# Excitation energy from two radii of one-electron ions

The static polarizability $\alpha_d$ follows from the level shift in an electric field, and the mean square electron–nucleus distance $\langle r^2\rangle$ from the small-angle fall of the X-ray form factor. We compare them as lengths: $r_\mathrm{rms}=\sqrt{\langle r^2\rangle}$, and the radius $b$ of a conducting ball with the same polarizability, $b^3=\alpha_d$ in atomic units. Together they fix an effective excitation energy $\bar E$ through

$$\alpha_d=\frac{2\langle r^2\rangle}{3\bar E},\qquad \bar E=\frac{2}{3\,r_\mathrm{rms}}\left(\frac{r_\mathrm{rms}}{b}\right)^3 .$$

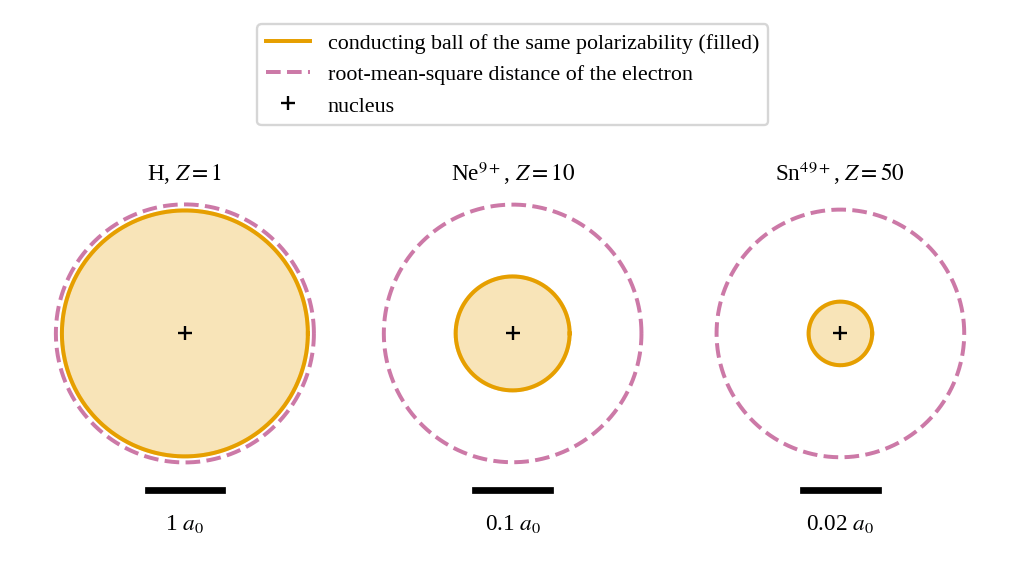

**Figure 1.** Equivalent conducting ball (filled, radius $b$) and root-mean-square electron distance (dashed) for the ground states of three one-electron systems of nuclear charge $Z$. Magnification increases in proportion to $Z$; the bars give the scale. Values are from the Dirac equation with a point nucleus of infinite mass, without radiative corrections.

From hydrogen to Ne$^{9+}$ the dashed circle keeps its drawn size, so $r_\mathrm{rms}$ shrinks tenfold. The ball shrinks further, to slightly less than half the dashed radius. Taking $r_\mathrm{rms}/b$ from the left and middle panels and cubing each ratio gives values that differ by a factor of about ten. With the tenfold smaller $r_\mathrm{rms}$, $\bar E$ rises about a hundredfold, as $Z^2$. One factor of $Z$ reflects the smaller orbital. The other reflects the stronger nuclear charge holding the electron, while the applied field still acts on a single electron charge.

In Sn$^{49+}$ the dashed circle is drawn slightly smaller than in the other panels. This is the relativistic contraction, about 4% in radius and hence 8% in $\langle r^2\rangle$. The polarizability lies 14% below its nonrelativistic value, so contraction alone is not enough: $\bar E$ must also exceed the $Z^2$ scaling, by $0.92/0.86\approx1.07$, or about 7%.